Dear colleague,

Dropping Euler's constant, γ = 0.5772, from the logarithmic decay of persistent photoconductivity leaves the width of a flat barrier distribution intact, but it places both of its edges too low by γkT.

THE MODEL

The light goes off at t = 0, and the film then stays in the dark at constant temperature T. Each excess carrier is recaptured once, over its own barrier E, at the rate ν exp(−E/kT), where k is Boltzmann's constant. At t = 0 the carriers are spread uniformly over barriers from E₁ to E₂, and W = E₂ − E₁. The mobility is constant, so the excess conductivity divided by its value at t = 0 equals the surviving carrier fraction

(1)  S(t) = (1/W) ∫ exp[−νt exp(−E/kT)] dE,  with E running from E₁ to E₂.

Take a model a-IGZO film at 300 K with assumed barriers from 0.6 to 1.1 eV and an assumed attempt rate ν = 10¹² s⁻¹. Equation (1) then supplies two model readings:

S(10 s) = 0.6225
S(1000 s) = 0.3844

Call the two times t_a and t_b, and the readings S_a and S_b. The task is to recover the barriers from these readings, with T and ν known.

WRONG ATTEMPT (its barrier energies are false)

At time t, carriers with barriers below E_d = kT ln(νt) are gone and those above it remain:

(2)  exp[−νt exp(−E/kT)] = 0 for E < E_d, and 1 for E > E_d.

With E_d between E₁ and E₂, equation (1) becomes

(3)  S(t) = [E₂ − kT ln(νt)]/W.

Subtracting the readings gives the width:

(4)  W = kT ln(t_b/t_a)/(S_a − S_b) = 0.5000 eV.

The later reading then gives the upper edge:

E₂ = W S_b + kT ln(νt_b) = 1.085 eV (wrong),

and subtracting W gives E₁ = 0.5851 eV (wrong).

THE SYMPTOM

Put these two barriers back into the full integral (1). At 1000 s it returns S = 0.3546, but the reading was 0.3844. Putting them back into (3) reveals nothing, because E₂ was chosen to satisfy (3) at that very time.

THE FAULTY LINE

It is line (2). With x = (E − E_d)/kT, the survival probability is exp(−e^(−x)), a smooth curve that is not symmetric about the step. Let E_d lie many kT inside both edges, so that the range of x in (1) can be extended to infinity on both sides. The step then makes two errors:

• Above E_d it ignores carriers already lost. Their area is ∫ [1 − exp(−e^(−x))] dx over x > 0, which is 0.7966.
• Below E_d it ignores carriers still surviving. Their area is ∫ exp(−e^(−x)) dx over x < 0, which is 0.2194.

The difference is 0.5772, which is γ. While E_d lies many kT inside both edges, the step therefore overcounts the integral in (1) by approximately γkT. To this approximation the excess does not depend on time, so it cancels in (4) and the width survives. It does not cancel in E₂.

The exact survival probability exp(−e^(−x)) is set against the step of line (2), both plotted over x = (E − E_d)/kT, so that the curves are the same for every T, ν and t. Above x = 0 the exact curve approaches 1 slowly, and at x = 2 it is still 0.13 short, whereas below x = 0 it drops quickly to zero. The area between the curves is therefore larger on the right, where the step counts carriers already lost, than on the left, where it misses survivors.

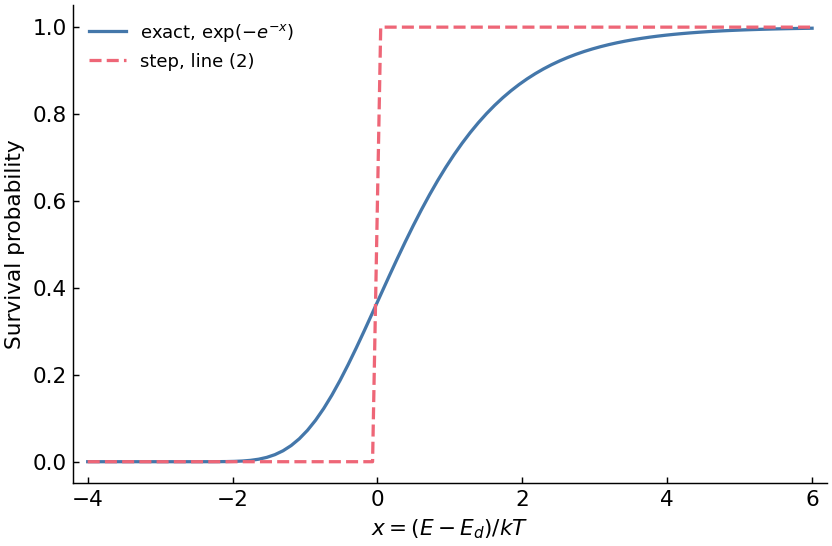

THE MENDED DERIVATION

Substitute u = νt exp(−E/kT), so that dE = −kT du/u. Write u₁ and u₂ for the values of u at E₁ and E₂. Then (1) becomes, without approximation,

(5)  S(t) = (kT/W) [G(u₂) − G(u₁)],  G(u) = ∫ (e^(−s)/s) ds from u to ∞.

Integration by parts gives

G(u) = −e^(−u) ln u + ∫ e^(−s) ln s ds from u to ∞.

As u → 0 the last integral tends to −γ, so G(u) + ln u → −γ. Since the derivative of G(u) + ln u is (1 − e^(−u))/u, which lies between 0 and 1 for u > 0,

0 < G(u) + ln u + γ < u.

At the other end, 1/s < 1/u inside the integral gives 0 < G(u) < e^(−u)/u.

Between the fastest and slowest capture times, exp(E₁/kT)/ν ≪ t ≪ exp(E₂/kT)/ν, we have u₁ ≫ 1 and u₂ ≪ 1. Drop G(u₁), and replace G(u₂) by −ln u₂ − γ, where ln u₂ = ln(νt) − E₂/kT:

(6)  S(t) ≈ [E₂ − kT(ln(νt) + γ)]/W.

The two bounds confine the error of (6) to between −(kT/W) e^(−u₁)/u₁ and (kT/W) u₂. At 1000 s in the model film, u₁ = 8.3 × 10⁴ and u₂ = 3.3 × 10⁻⁴, so the upper bound is 1.7 × 10⁻⁵.

Equation (4) still follows from (6), and the upper edge is now

E₂ = W S_b + kT[ln(νt_b) + γ] = 1.100 eV,

with E₁ = E₂ − W = 0.6000 eV. These are the barriers that generated the readings, to the figures shown.

THE SIZE OF THE ERROR

At 300 K the slip lowers both edges by γkT = 14.9 meV, which is 3.0 % of the assumed width. The shift depends on T alone, so taking your readings at other times between the fastest and slowest capture times, where (6) applies, will not remove it. Because ln(νt) + γ = ln(e^γ νt), dropping γ has the same effect on your barriers as entering an attempt rate too small by the factor e^γ = 1.78.